# Richter–Sieber pairs and their suppression by the Ehrenfest time

## Result

A chaotic quantum dot is connected to two leads with $N_1$ and $N_2$ open orbital channels, and $N=N_1+N_2$. Let $T$ be the transmission per spin direction from lead 1 to lead 2, and $R$ the reflection into lead 1, both summed over channels. Pairs of trajectories that differ at one self-encounter add to the classical value $N_1N_2/N$ the correction

$$\delta T=-\frac{N_1N_2}{N^2}\,e^{-\tau_E/\tau_D},\qquad \tau_E=\frac1\lambda\ln(k_FL).$$

Here $\tau_D$ is the mean dwell time, $\lambda$ the Lyapunov exponent, $k_F$ the Fermi wavenumber and $L$ the dot size. The argument of the logarithm is fixed up to a factor of order one. Coherent backscattering and single-encounter pairs together change the reflection by $\delta R=-\delta T$, so that $T+R=N_1$ is preserved.

## Premises

1. Motion is two-dimensional, phase-coherent and time-reversal symmetric, without spin–orbit coupling. The potential is smooth on the scale of the wavelength, and the leads are free of backscattering.
2. The amplitude from channel $a$ to channel $b$ is $t_{ba}=\sum_\gamma A_\gamma e^{iS_\gamma/\hbar}$, a sum over classical trajectories. Summed over channels, the weights $|A_\gamma|^2$ reproduce classical flow with injection measure $dy\,dp/(2\pi\hbar)$, where $y,p$ are the transverse position and momentum. Paired trajectories have equal $A_\gamma$ to leading order.
3. The flow is uniformly hyperbolic with exponent $\lambda$, and $\lambda\tau_D>1$. Beyond a classical separation $c$, stretches are independent and uniformly distributed on the energy shell. Edge effects of the lead openings are left out.
4. The limit is $k_FL\to\infty$ and $\lambda\tau_D\to\infty$ at fixed $\tau_E/\tau_D$.

## Proof

### 1. Classical transmission

Let $\Omega=\int d^2q\,d^2p\,\delta(E-H)$ be the volume of the energy shell. A uniformly distributed trajectory crosses the element $dy\,dp$ of a section during $dt$ with probability $dy\,dp\,dt/\Omega$. Lead $i$ has phase-space area $2\pi\hbar N_i$, so the escape rate is

$$\frac1{\tau_D}=\frac{2\pi\hbar N}{\Omega}=\frac{N}{T_H},\qquad T_H=\frac{\Omega}{2\pi\hbar}.$$

Pairing each trajectory with itself gives

$$T_{\rm cl}=\frac{N_1N_2}{T_H}\int_0^\infty dt\,e^{-t/\tau_D}=\frac{N_1N_2}{N}.$$

### 2. The pair and its action difference

Let $\gamma$ run along an entry link, through an encounter stretch, around a loop, back through the encounter in nearly the opposite direction, and out along an exit link. Its partner $\gamma'$ runs around the loop in the opposite sense.

Place a section across the encounter. Take the first crossing of $\gamma$ as origin $O$. The second crossing, with momentum reversed, is $X=s\,\mathbf e_s+u\,\mathbf e_u$, written $(s,u)$. The stable and unstable directions are normalised by $y_sp_u-p_sy_u=1$, so $ds\,du=dy\,dp$.

- The first crossing of $\gamma'$ shares its past with $O$ and its future with $X$. It therefore lies at $(0,u)$.
- The reversed second crossing of $\gamma'$ shares its future with $O$ and its past with $X$. It lies at $(s,0)$.

At fixed energy the action of a piece changes by $p\,dy$ at its end minus $p\,dy$ at its start. At the leads $p$ is fixed by the channel and $S$ is Legendre-transformed accordingly, so nothing is added there. Time reversal leaves the action of a piece unchanged and flips $p$. The pieces then contribute:

- entry: $+\int p\,dy$ from $O$ to $(0,u)$;
- loop, compared with the reversed loop of $\gamma$: $-\int p\,dy$ from $X$ to $(0,u)$, and $-\int p\,dy$ from $O$ to $(s,0)$;
- exit: $+\int p\,dy$ from $X$ to $(s,0)$.

They join into the closed path $O\to(0,u)\to X\to(s,0)\to O$, hence

$$S_{\gamma'}-S_\gamma=\oint p\,dy=su.$$

### 3. Duration, density and survival

Scale $s$ and $u$ so that both have the border $c$, with $c^2$ an action. Along the first stretch $u$ grows as $e^{\lambda t}$, and $s$ grows likewise backwards in time. The encounter lasts

$$t_{\rm enc}=\frac1\lambda\ln\frac c{|u|}+\frac1\lambda\ln\frac c{|s|}=\frac1\lambda\ln\frac{c^2}{|su|}.$$

The second crossing has density $ds\,du\,dt''/\Omega$. Integrating also over the time $t'$ of the first crossing counts each encounter for a time $t_{\rm enc}$, so one divides by $t_{\rm enc}$. At fixed $s,u$ the total duration, $t'$ and $t''$ can be exchanged for the link times $t_1,t_2,t_3\ge0$ with unit Jacobian.

The two encounter stretches stay close together: if the first does not escape, neither does the second. The survival probability is therefore $e^{-(t_1+t_2+t_3+t_{\rm enc})/\tau_D}$, with $t_{\rm enc}$ counted once. The three link integrals give $\tau_D^3$, and

$$\delta T=\frac{N_1N_2}{T_H}\,\tau_D^3K,\qquad K=\int_{-c}^{c}\!\!\int_{-c}^{c}\frac{ds\,du}{\Omega\,t_{\rm enc}}\,e^{-t_{\rm enc}/\tau_D}\,e^{isu/\hbar}.$$

### 4. The encounter integral

Put $x=|su|/c^2$, $\alpha=1/(\lambda\tau_D)$ and $z=c^2/\hbar$. Then $e^{-t_{\rm enc}/\tau_D}=x^\alpha$. In each quadrant, integration at fixed $x$ gives $\int_{cx}^{c}ds/s=\ln(1/x)=\lambda t_{\rm enc}$, which cancels the denominator. The four quadrants add up to

$$K=\frac{4\hbar\lambda}{\Omega}\,z\int_0^1dx\,x^\alpha\cos(zx)
=\frac{4\hbar\lambda}{\Omega}\left[\sin z-\alpha\int_0^1dx\,x^{\alpha-1}\sin(zx)\right],$$

by partial integration. The term $\sin z$ comes from the sharp border $c$, which is a convention. Averaging $z$ over one period removes it and changes $c$ by a relative amount that vanishes as $z\to\infty$. For $0<\alpha<1$ and large $z$,

$$\int_0^1dx\,x^{\alpha-1}\sin(zx)\to z^{-\alpha}\int_0^\infty dv\,v^{\alpha-1}\sin v=z^{-\alpha}\,\Gamma(\alpha)\sin\frac{\pi\alpha}2 .$$

With $\lambda\alpha=1/\tau_D$ this yields

$$K=-\frac{f}{T_H\tau_D},\qquad f=g(\alpha)\,z^{-\alpha},\qquad g(\alpha)=\Gamma(1+\alpha)\,\frac{\sin(\pi\alpha/2)}{\pi\alpha/2}.$$

Therefore $\delta T=-N_1N_2\,(\tau_D/T_H)^2f=-(N_1N_2/N^2)\,f$.

The classical area $c^2$ is a number of order one times $\hbar k_FL$, so $z=b\,k_FL$ and

$$f=g(\alpha)\,b^{-\alpha}\,e^{-\tau_E/\tau_D}.$$

In the limit of premise 4, $\alpha\to0$, so $g(\alpha)\to1$ and $b^{-\alpha}\to1$. This proves the formula for $\delta T$. To first order in $\alpha$, $\ln g=-\gamma_{\rm E}\alpha$ with Euler's constant $\gamma_{\rm E}$. Thus $g$ too amounts to a factor of order one inside the logarithm.

### 5. Reflection and unitarity

Replacing lead 2 by lead 1 as the exit turns the loop contribution into $-(N_1^2/N^2)f$.

In reflection the encounter may also be cut by the lead, so that $\gamma$ leaves close to its time-reversed entry. Use the section at the lead, with entry $O$ and reversed exit $X=s\,\mathbf e_s+u\,\mathbf e_0$. Here $\mathbf e_0$ points along $y$ at constant $p$ and is scaled so that $\mathbf e_0-\mathbf e_u$ is parallel to $\mathbf e_s$; $u$ is then still the amplitude that grows inward. The partner has the same channels as $\gamma$ and follows its reversed path. It enters at $(0,u)$, and its reversed exit is $(s,0)$. With channel momenta held fixed, the action changes by $\int y\,dp$ along $X\to(0,u)$ and $O\to(s,0)$. The connecting sides have $dp=0$, so the closed path again gives $su$.

The stretches separate after $t'=\lambda^{-1}\ln(c/|u|)$. Survival counts $t'$ once, and the loop integral gives $\tau_D$:

$$\delta R_{\rm cbs}=N_1\frac{\tau_D}{\Omega}\int_{-c}^{c}\!\!\int_{-c}^{c}ds\,du\left(\frac{|u|}c\right)^{\alpha}e^{isu/\hbar}
=N_1\frac{\tau_D}{\Omega}\,4\hbar\int_0^1dv\,v^{\alpha-1}\sin(zv)=\frac{N_1}{N}\,f.$$

The last integral is that of step 4. Adding both reflection terms,

$$\delta R=\left(\frac{N_1}{N}-\frac{N_1^2}{N^2}\right)f=\frac{N_1N_2}{N^2}\,f=-\delta T.$$

## Illustration: a model dot without spin–orbit coupling

The model dot has a flat bottom, area $L^2$ and a parabolic band. All its parameters are assumed: electron density 4 × 10¹¹ cm⁻², effective mass 0.05 $m_e$, size $L=$ 1000 nm, channel numbers $N_1=$ 8 and $N_2=$ 12, and Lyapunov exponent $\lambda=v_F/L$.

With spin degeneracy, $k_F=\sqrt{2\pi n}=$ 0.159 nm⁻¹, so $k_FL=$ 159. The Fermi velocity is $v_F=\hbar k_F/m=$ 3.67 × 10⁵ m/s, and $1/\lambda=$ 2.72 ps.

The energy shell has $\Omega=2\pi mL^2$, so $T_H=mL^2/\hbar=$ 432 ps. The dwell time is $\tau_D=T_H/N=$ 21.6 ps, which gives $\lambda\tau_D=$ 7.93, larger than one as required.

The Ehrenfest time is $\tau_E=$ 13.8 ps, and the suppression factor is $e^{-\tau_E/\tau_D}=$ 0.528. The limiting formula gives

$\delta T=$ −0.127, compared with −0.240 for $\tau_E/\tau_D\to0$.

With two spin directions, $\delta T$ is also the conductance correction in units of $2e^2/h$. Doubling the argument of the logarithm would multiply it by 0.916. In reflection, coherent backscattering adds 0.211 and the loop pairs add −0.0844; their sum, 0.127, balances the loss in transmission.

The correction to the transmission is weakest in small dots with many open channels, and with growing $L$ all curves approach the common value for $\tau_E/\tau_D\to0$. Plotted is the limiting formula for $\delta T$ against the dot size for $N=$ 10, 20 and 40 channels, with the ratio $N_1/N_2$, the electron density and the effective mass of the model dot held fixed.

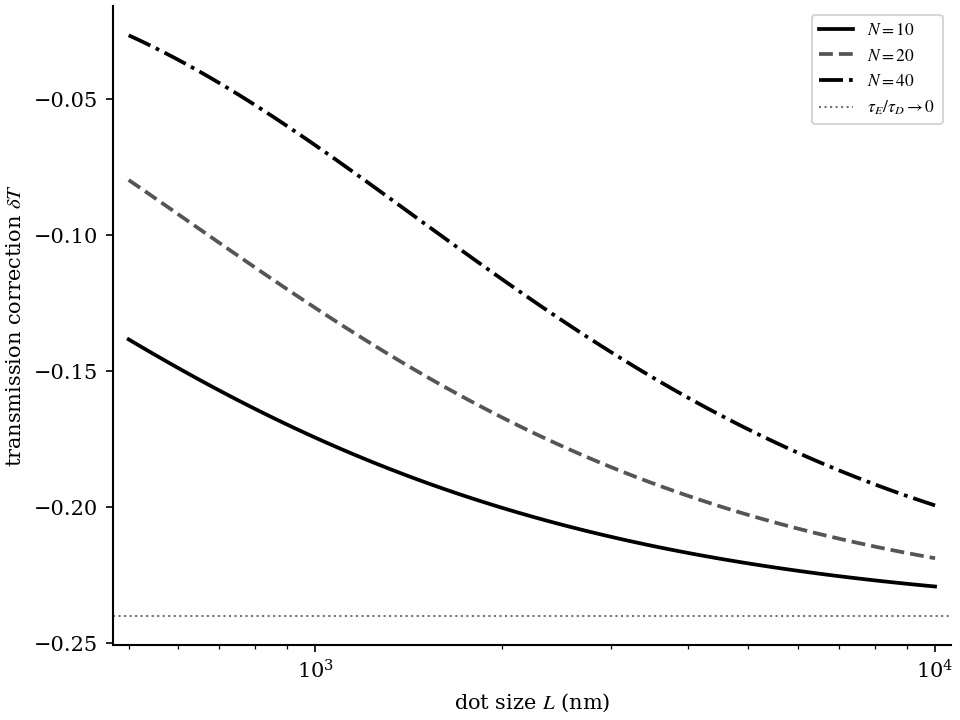

